Dear Marta,

A laser on one trion line of a singly charged quantum dot empties the spin state it addresses and shelves the spin in the other one. Let $\Gamma$ be the total radiative decay rate of the trion, $\gamma$ the part of it that ends in the undriven spin state (the diagonal decay), $\xi$ the spin-flip rate of the ground state in each direction, and $s$ the saturation parameter of the driven line. The general statement then reads
\begin{equation}
\rho=\frac{s}{2(1+s)},\qquad R=\gamma\rho,\qquad P_0=\frac{\xi}{2\xi+\gamma\rho},\qquad N=\frac{\Gamma}{\gamma},
\label{general}
\end{equation}
where $\rho$ is the trion occupation within the driven pair of levels, $R$ the shelving rate, $P_0$ the approximate population left in the driven pair, and $N$ the mean number of photons scattered before shelving. In Voigt geometry with equal branching the spin is shelved after two photons on average, so it is not obvious that the driven pair has time to settle to the occupation $\rho$. Three levels suffice to decide what survives of \eqref{general}.

First the branching. The in-plane field makes the electron eigenstates equal-weight superpositions of $|\uparrow\rangle$ and $|\downarrow\rangle$, and the trion eigenstates equal-weight superpositions of the hole states $|\Uparrow\rangle$ and $|\Downarrow\rangle$. I assume pure heavy-hole selection rules and equal radiative rates for both circular polarisations: $|\Uparrow\rangle$ emits a $\sigma^+$ photon and leaves $|\uparrow\rangle$, while $|\Downarrow\rangle$ emits a $\sigma^-$ photon and leaves $|\downarrow\rangle$. A trion in $(|\Uparrow\rangle+|\Downarrow\rangle)/\sqrt2$ therefore leaves, after the photon has been traced out, the spin density matrix
\begin{equation}
\frac12\Big(|\uparrow\rangle\langle\uparrow|+|\downarrow\rangle\langle\downarrow|\Big)=\frac12\,\mathbf 1 .
\label{branching}
\end{equation}
This matrix is diagonal in every basis. Each spin eigenstate receives half of the decays, no spin coherence is created, and $\gamma=\Gamma/2$.

Now the model. Level 1 is the driven spin state, level 2 the shelved one, and level 3 the trion reached by the laser. The other optical lines are taken as undriven, and the hole spin does not flip during the trion's life. Equal flip rates $\xi$ in both directions correspond, by detailed balance, to a Zeeman energy small compared with $k_BT$. The laser transfers population between levels 1 and 3 at a rate $W$, the same for absorption and stimulated emission. The populations obey
\begin{align}
\dot n_1&=-W(n_1-n_3)+(\Gamma-\gamma)n_3-\xi(n_1-n_2),\nonumber\\
\dot n_2&=\gamma n_3+\xi(n_1-n_2),\label{rates}\\
\dot n_3&=W(n_1-n_3)-\Gamma n_3,\nonumber
\end{align}
with $n_1+n_2+n_3=1$. I define $s=2W/\Gamma$ and write $P=n_1+n_3$ for the population of the driven pair. The shelving fidelity is $F=n_2=1-P$.

Take the steady state first. The last line of \eqref{rates} gives $n_3/n_1=W/(W+\Gamma)=s/(2+s)$, and hence
\begin{equation}
\frac{n_3}{n_1+n_3}=\frac{s}{2(1+s)}=\rho .
\label{occupation}
\end{equation}
The branching ratio has dropped out, because the balance of level 3 contains only its total decay rate. Insert $n_3=\rho P$, $n_1=(1-\rho)P$ and $n_2=1-P$ into the second line of \eqref{rates} with $\dot n_2=0$. This gives $\xi(1-P)=[\gamma\rho+\xi(1-\rho)]P$, or
\begin{equation}
P=\frac{\xi}{2\xi+(\gamma-\xi)\rho}.
\label{steady}
\end{equation}
The general statement has $\gamma$ where the three-level solution has $\gamma-\xi$. The difference arises because a trion has no ground-state spin to flip, so the fraction $\rho$ of the driven pair does not take part in the loss by spin flips. The two expressions are related by
\begin{equation}
\frac1{P_0}=\frac1P+\rho ,\qquad\text{so}\qquad \frac{P-P_0}{P}=\rho P_0 .
\label{difference}
\end{equation}
Thus $P_0$ lies below $P$. Since $\rho<1/2$ and $P_0<1/2$, its relative error is below one quarter for any set of rates, and it vanishes in the limit $\xi/(\gamma\rho)\to0$.

Next come the photons and the shelving time. Set $\xi=0$ and start in level 1. All the population ends in level 2, so integrating the second line of \eqref{rates} over time gives $\gamma\int_0^\infty n_3\,dt=1$. The mean number of spontaneous photons is therefore
\begin{equation}
N=\Gamma\int_0^\infty n_3\,dt=\frac{\Gamma}{\gamma}=2 ,
\label{photons}
\end{equation}
whatever the laser power. Each decay is an independent draw with probability one half, so shelving occurs at the $k$th photon with probability $2^{-k}$. The chance that the spin is still unshelved after ten photons is 0.0977 percent. If the spin starts unpolarised, half of it is already shelved and the mean number of photons is one.

Integrating the last line of \eqref{rates} in the same way gives $W\int n_1\,dt=(W+\Gamma)\int n_3\,dt$. The mean time spent in the driven pair is
\begin{equation}
\bar t=\int_0^\infty(n_1+n_3)\,dt=\frac{2W+\Gamma}{W\gamma}=\frac1{\gamma\rho}.
\label{meantime}
\end{equation}
So the rate $R=\gamma\rho$ is the reciprocal of the mean shelving time, even though two photons are enough on average. What equal branching changes is the shape of the decay.

That shape follows from the two equations for $n_1$ and $n_3$ at $\xi=0$. Their decay rates $\lambda$ satisfy $\lambda^2-\Gamma(1+s)\lambda+\Gamma\gamma s/2=0$. For $\gamma=\Gamma/2$ the solutions are
\begin{equation}
\lambda_\pm=\frac{\Gamma}{2}\left[1+s\pm\sqrt{1+s+s^2}\right].
\label{lambda}
\end{equation}
The initial conditions are $P(0)=1$ and $\dot P(0)=-\gamma n_3(0)=0$, and they fix
\begin{equation}
P(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.
\label{survival}
\end{equation}
The fluorescence rate is $\Gamma n_3=-2\dot P$, which is proportional to $e^{-\lambda_-t}-e^{-\lambda_+t}$. It rises from zero, peaks at
\begin{equation}
t_{\rm p}=\frac{\ln(\lambda_+/\lambda_-)}{\lambda_+-\lambda_-},
\label{peak}
\end{equation}
and then falls with a tail of rate $\lambda_-$. A fit to the tail thus yields $\lambda_-$ and not $\gamma\rho$. Their ratio is
\begin{equation}
\frac{\lambda_-}{\gamma\rho}=\frac{2}{1+\sqrt{1-x}},\qquad x=\frac{s}{(1+s)^2}.
\label{ratio}
\end{equation}
The inequality $(1-s)^2\ge0$ gives $x\le1/4$, with equality at $s=1$. The tail rate therefore exceeds $\gamma\rho$ by at most the factor $4(2-\sqrt3)$, that is by 7.18 percent, and the two agree in the limits of weak and of strong driving. Because $x$ is unchanged when $s$ is replaced by $1/s$, equally weak and strong driving in this sense give the same ratio. There is no conflict with \eqref{meantime}: the sum and product of the two rates give $1/\lambda_-+1/\lambda_+=1/(\gamma\rho)$, so the mean time contains the tail plus the short delay in which the trion fills.

With spin flips switched on, the approach to the steady state has the two rates
\begin{equation}
\Lambda_\pm=\frac12\left[\Gamma(1+s)+2\xi\pm\sqrt{\Big(2\xi-\tfrac12\Gamma(2+s)\Big)^2+\tfrac34\Gamma^2s^2}\,\right].
\label{withflips}
\end{equation}
The argument of the root is a sum of squares, so both rates are real and the populations do not oscillate. At $\xi=0$ they reduce to $\lambda_\pm$.

You may object that your laser is coherent, whereas \eqref{rates} uses a transfer rate. Take a resonant drive with Rabi frequency $\Omega$ and Hamiltonian $\frac12\hbar\Omega(|3\rangle\langle1|+|1\rangle\langle3|)$ in the rotating frame. Let $y$ be the imaginary part of the density-matrix element $\rho_{13}$ and $\Gamma_2$ its total decay rate. In \eqref{rates}, $W(n_1-n_3)$ is then replaced by $\Omega y$, with
\begin{equation}
\dot y=\frac{\Omega}{2}(n_1-n_3)-\Gamma_2\,y .
\label{coherence}
\end{equation}
In the steady state $\dot y=0$, which restores $\Omega y=W(n_1-n_3)$ with
\begin{equation}
W=\frac{\Omega^2}{2\Gamma_2},\qquad s=\frac{\Omega^2}{\Gamma\,\Gamma_2}.
\label{rabi}
\end{equation}
Equations \eqref{occupation} and \eqref{steady} therefore hold for the coherent laser too. For the transient at $\xi=0$, integrate \eqref{coherence} over all times. Since $y$ vanishes at the start and at the end, the time integrals obey the same relation, and \eqref{photons} and \eqref{meantime} also stand. The curve \eqref{survival} belongs to the rate model, because the coherent problem has a third equation and hence a third decay constant.

Now the numbers, for a model dot whose parameters are all assumed: a trion lifetime $1/\Gamma$ of 1 ns, a spin-flip time $1/\xi$ of 1000 ns, and a saturation $s=1$. Half of the decays are diagonal, so $\gamma$ is 0.500 ns$^{-1}$. The trion occupation of the driven pair is 0.250, the shelving rate $\gamma\rho$ is 0.125 ns$^{-1}$, and the mean shelving time is 8.00 ns. The tail rate at $\xi=0$ is 0.134 ns$^{-1}$, and the flips raise it to 0.136 ns$^{-1}$. The fluorescence at $\xi=0$ peaks after 1.52 ns. At $t=\bar t$, equation \eqref{survival} leaves 0.3689 in the driven pair, against $e^{-1}=0.3679$ for a single exponential of rate $\gamma\rho$.

The plot below shows the fluorescence rate $\Gamma n_3$ on a logarithmic time axis for a spin that starts in level 1, with $\xi=0$, $s=1$ and $1/\Gamma=1$ ns, next to a single exponential of rate $\gamma\rho$ that also contains two photons. The exponential starts at its largest value, whereas the three-level rate first has to rise as the trion fills, peaks at $t_{\rm p}$ and only then decays.

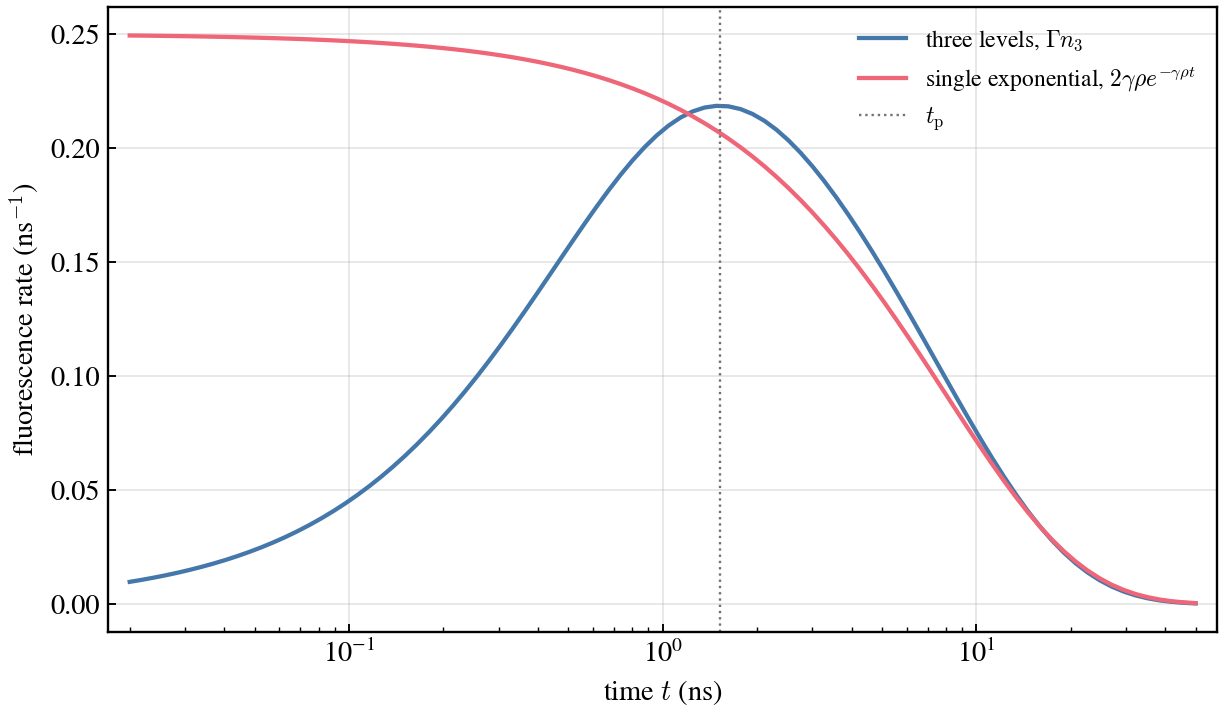

The table repeats the comparison for two further assumed saturations. Rates are in ns$^{-1}$ and populations in percent.
\begin{center}
\begin{tabular}{ccccccc}
$s$ & $\rho$ & $\gamma\rho$ & $\lambda_-$ & $\lambda_-/(\gamma\rho)$ & $P$ & $P_0$\\
\hline
0.1 & 0.0455 & 0.0227 & 0.0232 & 1.022 & 4.052 & 4.044\\
1 & 0.250 & 0.125 & 0.134 & 1.072 & 0.7890 & 0.7874\\
10 & 0.455 & 0.227 & 0.232 & 1.022 & 0.4370 & 0.4362
\end{tabular}
\end{center}
The first and last rows have the same ratio of rates, as the symmetry between $s$ and $1/s$ demands. To make the difference between $P$ and $P_0$ visible, shorten the assumed flip time to 10 ns and return to $s=1$. The three-level solution then gives 33.3 percent and the general statement 30.8 percent.

For the middle row the fidelity is $F=99.21$ percent. If you count only the ground state as the driven state, its population is $n_1=(1-\rho)P$, or 0.592 percent, and the rest of $P$ is trion. For $\xi<\gamma$, equation \eqref{steady} shows that $P$ falls as $\rho$ grows. Within the premises, the limit $s\to\infty$ gives the bound
\begin{equation}
F<1-\frac{4\xi}{\Gamma+6\xi},
\label{bound}
\end{equation}
which is 99.60 percent for this dot.

If you want a prescribed residue $P$, solve \eqref{steady} for the drive:
\begin{equation}
\rho=\frac{\xi\,(1/P-2)}{\gamma-\xi},\qquad s=\frac{2\rho}{1-2\rho},
\label{target}
\end{equation}
which has a solution as long as the first expression lies between zero and one half. For $P=0.01$ and the flip time of 1000 ns, the required saturation is 0.647.

The fluorescence that remains under continuous pumping measures the spin flips. The second line of \eqref{rates} in the steady state reads $\gamma n_3=\xi(n_2-n_1)$, so for equal branching
\begin{equation}
\Gamma n_3=2\xi\,(n_2-n_1).
\label{residual}
\end{equation}
In the limit of complete shelving, each flip back costs two photons, in agreement with \eqref{photons}. In the model dot the mean interval between these photons is 507 ns. Suppose you detect a fraction $\eta$ of all photons. The steady count rate is then $2\eta\xi(n_2-n_1)$, and the transient pulse from a spin prepared in level 1 has the area $2\eta$ in the limit $\xi/(\gamma\rho)\to0$. Their quotient is $\xi(n_2-n_1)$, from which $\eta$ has dropped out.

It remains to ask whether the trion population left at the end of the pump pulse adds to the fidelity after the laser is switched off. With $W=0$ and $\gamma=\Gamma/2$, trion decay feeds both spin states equally, so $n_2-n_1$ decays at the rate $2\xi$ alone. If the laser goes off at $t=0$ from the steady state,
\begin{equation}
n_2(t)=\frac12\left[1-n_3(0)e^{-\Gamma t}+\big(n_2(0)-n_1(0)\big)e^{-2\xi t}\right].
\label{off}
\end{equation}
Using \eqref{residual}, its derivative is
\begin{equation}
\dot n_2=\xi\,\big(n_2(0)-n_1(0)\big)\left(e^{-\Gamma t}-e^{-2\xi t}\right).
\label{slope}
\end{equation}
For $\Gamma>2\xi$ this starts at zero and is negative at all later times. The residual trion therefore does not raise the fidelity: it offsets the spin flips at the first instant, and then the flips win. After a wait of 10 ns in the dark, the shelved population of the model dot is 98.33 percent.

For equal branching, then, the occupation $\rho$, the mean shelving time $1/(\gamma\rho)$ and the two photons stand as they are in \eqref{general}. The residue acquires the replacement of $\gamma$ by $\gamma-\xi$, and in the rate model without spin flips the tail is faster than $\gamma\rho$ by the factor in \eqref{ratio}.

Yours,

Henrik